# Eliminating the scalar potential, and what the density says about the current

**Lecturer:** We treat nonrelativistic electrons of mass $m$ and charge $-e$, with $e>0$, in SI units and without spin-dependent terms. The potential energy $v(\mathbf r,t)$ is real and local, the vector potential $\mathbf A(\mathbf r,t)$ is a prescribed classical field, and both are smooth from the initial time $t_0$ on. An orbital obeys

$$i\hbar\,\partial_t\psi=\left(\frac{\boldsymbol\Pi^2}{2m}+v\right)\psi,\qquad \boldsymbol\Pi=-i\hbar\nabla+e\mathbf A. \tag{1}$$

The fields are $\mathbf E=\nabla v/e-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$.

## Problem 1. Remove the scalar potential

*Find a phase factor that turns (1) into an equation with no scalar potential.*

**Lecturer:** Put $\psi'=e^{i\Lambda/\hbar}\psi$ with real $\Lambda(\mathbf r,t)$. The product rule gives

$$(-i\hbar\nabla+e\mathbf A-\nabla\Lambda)\psi'=e^{i\Lambda/\hbar}\,\boldsymbol\Pi\psi, \tag{2}$$

$$i\hbar\,\partial_t\psi'=e^{i\Lambda/\hbar}\left(i\hbar\,\partial_t-\partial_t\Lambda\right)\psi .$$

Applying (2) twice shows that $\psi'$ obeys (1) with

$$v'=v-\partial_t\Lambda,\qquad \mathbf A'=\mathbf A-\frac{\nabla\Lambda}{e}. \tag{3}$$

Choose $\Lambda=\int_{t_0}^t v\,dt'$. Then $v'=0$, and

$$\boxed{\mathbf A'=\mathbf A-\frac1e\int_{t_0}^t\nabla v\,dt',\qquad \psi'=\exp\left(\frac i\hbar\int_{t_0}^t v\,dt'\right)\psi.} \tag{4}$$

The initial state is unchanged, because $\Lambda$ vanishes at $t_0$.

**Student:** For a static $v$, your $\mathbf A'$ grows without bound. How can that describe the same forces?

**Lecturer:** The electric field involves its time derivative: $\mathbf E'=-\partial_t\mathbf A'=\nabla v/e-\partial_t\mathbf A=\mathbf E$. The added term is a gradient, so $\mathbf B'=\mathbf B$ as well.

**Student:** That was one orbital. What about interacting electrons?

**Lecturer:** Multiply the $N$-electron wave function by $\exp[i\sum_k\Lambda(\mathbf r_k,t)/\hbar]$. A pair interaction that depends on positions commutes with this factor, so (3) holds unchanged. In a Slater determinant, such as the Kohn–Sham state, the factor amounts to the phase (4) on each orbital.

## Problem 2. Check the density and the current

*Show that the density and the particle current survive the trade, and derive the equation that links them.*

**Lecturer:** For one orbital, define

$$n=|\psi|^2,\qquad \mathbf j=\frac1m\,\mathrm{Re}\,(\psi^*\boldsymbol\Pi\psi)=\frac\hbar m\,\mathrm{Im}\,(\psi^*\nabla\psi)+\frac em\,n\mathbf A .$$

The electric current density is $-e\mathbf j$. The phase cancels in $n$, and by (2) it cancels in $\mathbf j$.

**Student:** But a phase that varies in space carries current.

**Lecturer:** It adds $n\nabla\Lambda/m$ to the first term of $\mathbf j$. The change of $\mathbf A$ subtracts the same amount from the second.

For the link, use (1) to write $\partial_t n=\mathrm{Im}(\psi^*\boldsymbol\Pi^2\psi)/(m\hbar)$, where the real $v$ has dropped out. The product rule gives

$$\psi^*\boldsymbol\Pi^2\psi=|\boldsymbol\Pi\psi|^2-i\hbar\,\nabla\cdot(\psi^*\boldsymbol\Pi\psi).$$

Its imaginary part yields the continuity equation,

$$\partial_t n=-\nabla\cdot\mathbf j. \tag{5}$$

For $N$ electrons, sum over spins, integrate over the other $N-1$ positions and multiply by $N$. The divergences in those positions integrate to zero for decaying or periodic wave functions, so (5) holds again.

## Problem 3. Solve continuity for the current

*In unbounded space, with $n$ and $\mathbf j$ smooth and rapidly decaying, find the part of $\mathbf j$ that (5) fixes.*

**Lecturer:** Helmholtz's theorem gives a unique split $\mathbf j=\mathbf j_L+\mathbf j_T$ into fields that vanish at infinity, with a longitudinal part $\mathbf j_L=\nabla\chi$ and a transverse part obeying $\nabla\cdot\mathbf j_T=0$. Equation (5) becomes Poisson's equation, $\nabla^2\chi=-\partial_t n$. Since $\nabla^2(4\pi|\mathbf r-\mathbf r'|)^{-1}=-\delta(\mathbf r-\mathbf r')$,

$$\boxed{\mathbf j_L(\mathbf r,t)=\nabla\int\frac{\partial_t n(\mathbf r',t)}{4\pi|\mathbf r-\mathbf r'|}\,d^3r'.} \tag{6}$$

The transverse part has dropped out of (5), so continuity puts no condition on it.

**Student:** Perhaps it needs none. A scalar potential is equivalent to a pure gradient in $\mathbf A$, so shouldn't it drive a purely longitudinal current?

**Lecturer:** Take a real stationary orbital $\psi_0$ of energy $E_0$ at $\mathbf A=0$, and add a potential $\delta v(\mathbf r)$ from $t_0$ on. To first order in $\tau=t-t_0$, we have $\psi=\psi_0[1-i\tau(E_0+\delta v)/\hbar]$, so

$$\mathbf j=-\frac\tau m\,n\nabla\delta v,\qquad \nabla\times\mathbf j=-\frac\tau m\,\nabla n\times\nabla\delta v .$$

If that cross product is nonzero anywhere, the current has a transverse part.

## Problem 4. Produce one density with different currents

*For one electron, take any smooth, normalized $n>0$ and any smooth $\mathbf j$ that satisfy (5). Find potentials that produce both.*

**Student:** I doubt that they exist. The Schrödinger equation could impose conditions on $\mathbf j_T$ that continuity misses.

**Lecturer:** Try the real orbital $\psi=f=\sqrt n$. Its current is $en\mathbf A/m$, which fixes $\mathbf A$. The imaginary part of (1) reads

$$\partial_t f=-\frac{e}{2m}\left(f\,\nabla\cdot\mathbf A+2\mathbf A\cdot\nabla f\right),$$

and multiplication by $2f$ turns it into (5), which holds by assumption. The real part fixes $v$. Together,

$$\mathbf A=\frac{m\,\mathbf j}{e\,n},\qquad v=\frac{\hbar^2}{2m}\frac{\nabla^2f}{f}-\frac{m\,|\mathbf j|^2}{2n^2}. \tag{7}$$

Add to $\mathbf j$ any smooth divergence-free field that vanishes at $t_0$. Equation (7) supplies new potentials with the same initial state and the same density at every time. By (4), each such pair of potentials can be replaced by a vector potential alone.

For example, take a static $n\propto e^{-r^2/b^2}$ of width $b$ and $\mathbf j=n\,\boldsymbol\Omega(t)\times\mathbf r$, with any angular velocity that starts from zero. This current has no divergence, and (7) gives

$$\mathbf A=\frac me\,\boldsymbol\Omega\times\mathbf r,\qquad v=\frac{\hbar^2}{2m}\left(\frac{r^2}{b^4}-\frac3{b^2}\right)-\frac m2|\boldsymbol\Omega\times\mathbf r|^2 .$$

**Student:** The Runge–Gross theorem says that, for a finite system with a given initial state, the density fixes a time-analytic scalar potential up to a function of time. Doesn't it then fix the whole current?

**Lecturer:** That theorem compares scalar potentials at $\mathbf A=0$. Our examples have magnetic fields $\mathbf B=2m\boldsymbol\Omega/e$, which (3) cannot remove, so they lie outside its premise. Once the vector potential may vary, the density leaves $\mathbf j_T$ undetermined.

## Problem 5. Close the wire into a ring

*Find what a gauge transformation can remove on a thin ring, and what continuity fixes there.*

**Lecturer:** Model a ring of radius $R$ as a straight wire of length $L=2\pi R$ with periodic boundary conditions in the coordinate $x$. A confining potential independent of $x$ stays in the Hamiltonian and is not counted in $v$. The potentials $v(x,t)$ and $A(x,t)$ are periodic and uniform over the cross-section, with $A$ along the wire. From now on $n$ and $j$ are integrated over the cross-section. The flux is

$$\Phi(t)=\int_0^L A\,dx,$$

with its positive direction tied to increasing $x$ by the right-hand rule. We prescribe the total flux, including that of the ring's own current.

A periodic $v$ gives a periodic $\Lambda$, so the trade (4) works and leaves $\Phi$ unchanged.

**Student:** Then I can run it backwards. For $A=\Phi/L$ with $\Phi(t_0)=0$, I choose $\Lambda=e\Phi x/L$. That gives $A'=0$ and $v'=v-e\dot\Phi x/L$, and the flux is gone.

**Lecturer:** Your $v'$ jumps by $-e\dot\Phi$ in one turn, and your phase changes the boundary condition. To keep $\psi'$ periodic, $\Lambda(L,t)-\Lambda(0,t)$ must be an integer multiple of $h=2\pi\hbar$. That integer starts at zero and is continuous in time, so it stays zero. By (3), such a transformation leaves the flux unchanged.

For the current, expand $n$ and $j$ in waves $e^{iqx}$, with $q=\ell/R$ and integer $\ell$. Continuity becomes $\dot n_q=-iq\,j_q$, so

$$j(x,t)=J(t)+\sum_{q\ne0}\frac{i\,\dot n_q}{q}\,e^{iqx}. \tag{8}$$

The sum is the derivative of a periodic function, and it is the ring's $j_L$. The uniform term $J$ has no divergence, and it is the ring's $j_T$. At $q=0$, continuity states that $N$ is constant and says nothing about $J$.

## Problem 6. Drive the ring with a flux

*Take $v=0$, $A=\Phi(t)/L$ and $\Phi(t_0)=0$, with an interaction unchanged by a common shift of all electrons along the wire. Start in a zero-flux energy eigenstate with zero total momentum along the wire. Find the density and the current.*

**Lecturer:** Let $P=-i\hbar\sum_k\partial/\partial x_k$, and let $H_0$ be the Hamiltonian at zero flux. Expanding the kinetic energy gives

$$H=H_0+\frac{e\Phi}{mL}P+\frac{Ne^2\Phi^2}{2mL^2}.$$

The initial state obeys $H_0\Psi_0=E_0\Psi_0$ and $P\Psi_0=0$. It is therefore an eigenstate of $H$ at every time, and its evolution is multiplication by a position-independent phase. Because $P$ generates common shifts, $n$ and $j$ are uniform. Hence $n=N/L$ and $j_L=0$, while

$$J=\frac{\langle P\rangle+Ne\Phi/L}{mL}=\frac{Ne\Phi}{mL^2},\qquad I=-eJ=-\frac{Ne^2}{mL^2}\,\Phi. \tag{9}$$

The sign of the electric current $I$ opposes the flux. Newton's law gives the same result: the field $E=-\dot\Phi/L$ accelerates an electron from rest to the velocity $e\Phi/(mL)$.

**Student:** Couldn't a well-chosen scalar Kohn–Sham potential reproduce that current without any vector potential?

**Lecturer:** Suppose that noninteracting electrons in a periodic $v_s(x,t)$, with no vector potential, have the required density $N/L$. Ehrenfest's theorem gives

$$\frac{d\langle P\rangle}{dt}=-\int_0^L n\,\partial_xv_s\,dx=-\frac NL\left[v_s(L,t)-v_s(0,t)\right]=0 .$$

Their mean current $\langle P\rangle/(mL)$ is then constant, whereas (9) follows the flux. No such $v_s$ reproduces both $n$ and $j$ when the flux varies. A Kohn–Sham vector potential $A_s=\Phi/L$ does, from a noninteracting eigenstate with $P=0$, because the derivation of (9) also holds with the interaction set to zero.

## Problem 7. Apply it to a mesoscopic gold ring

*Represent a gold ring by the scattering-free model of Problems 5 and 6. Assume a radius of 500 nm, a cross-section of 2500 nm², an electron density of 6 × 10²⁸ m⁻³ and the free-electron mass. Set $t_0=0$ and $\omega=2\pi\nu$, with $\nu$ = 1 GHz. Treat three separate runs.*

*(a) A gate applies $v=v_0\cos(x/R)\sin\omega t$ at zero flux, with $v_0$ = 0.01 meV. Eliminate it.*

*(b) The density is given as $n=(N/L)[1+\epsilon\cos(x/R)\sin\omega t]$, with $\epsilon$ = 1 × 10⁻⁸, and the drive is unknown. What follows for the current?*

*(c) With no gate, the flux is $\Phi=\Phi_a\sin\omega t$, with $\Phi_a$ = 0.1 $h/e$. Find the density and the current.*

**Lecturer:** The parameters are assumed, so the results belong to the model. They give $L$ = 3140 nm and $N$ = 4.71 × 10⁸.

In run (a), equation (4) gives

$$\Lambda=\frac{v_0}{\omega}\cos\frac xR\,(1-\cos\omega t),\qquad A'=\frac{v_0}{e\omega R}\sin\frac xR\,(1-\cos\omega t).$$

The orbital phase reaches $2v_0/(\hbar\omega)$ = 4.84 rad. The vector potential reaches $2v_0/(e\omega R)$ = 6.37 × 10⁻⁹ V s/m.

**Student:** In run (c) the amplitude is $\Phi_a/L$ = 1.32 × 10⁻¹⁰ V s/m, which is smaller. How can the gate's larger vector potential carry no flux?

**Lecturer:** It is proportional to $\sin(x/R)$, so its integral around the ring vanishes. The uniform vector potential of run (c) integrates to $\Phi$.

The position $x$ runs once around the ring in the plot, which shows the vector potential integrated from $0$ to $x$, for the gate with $v_0$ = 0.01 meV at $\nu$ = 1 GHz and for the flux drive. The integral of the gate's $A'$ peaks halfway around, reaching 1.54 $h/e$ at $\omega t=\pi$, but always returns to zero at $x=L$. In run (c), at $\omega t=\pi/2$, the integral rises linearly and ends at $\Phi_a$ = 0.1 $h/e$, a flux that the trade (4) cannot change.

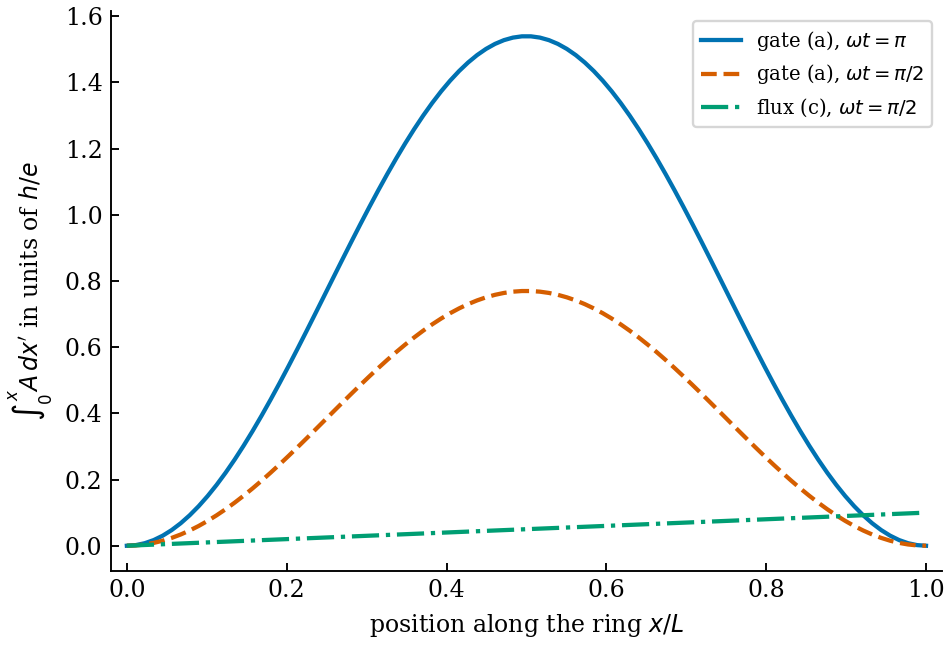

In run (b), equation (8) gives

$$j=J(t)-\frac NL\,\epsilon\,\omega R\,\sin\frac xR\,\cos\omega t .$$

The longitudinal electric current has the amplitude $eN\epsilon\nu$ = 7.55 × 10⁻¹⁰ A. The given density and continuity leave $J(t)$ open.

In run (c), the electromotive force $-\dot\Phi$ has the amplitude $\omega\Phi_a$ = 2.60 × 10⁻⁶ V. Equation (9) gives $I=-I_a\sin\omega t$, with

$I_a=Ne^2\Phi_a/(mL^2)$ = 0.556 mA.

**Student:** And does any of that current show in the density?

**Lecturer:** None of it does. The density stays at $N/L$, as in the undriven ring, so $j_L=0$. The whole current, of amplitude 0.556 mA, is transverse, and the driven and undriven rings have the same density at every time.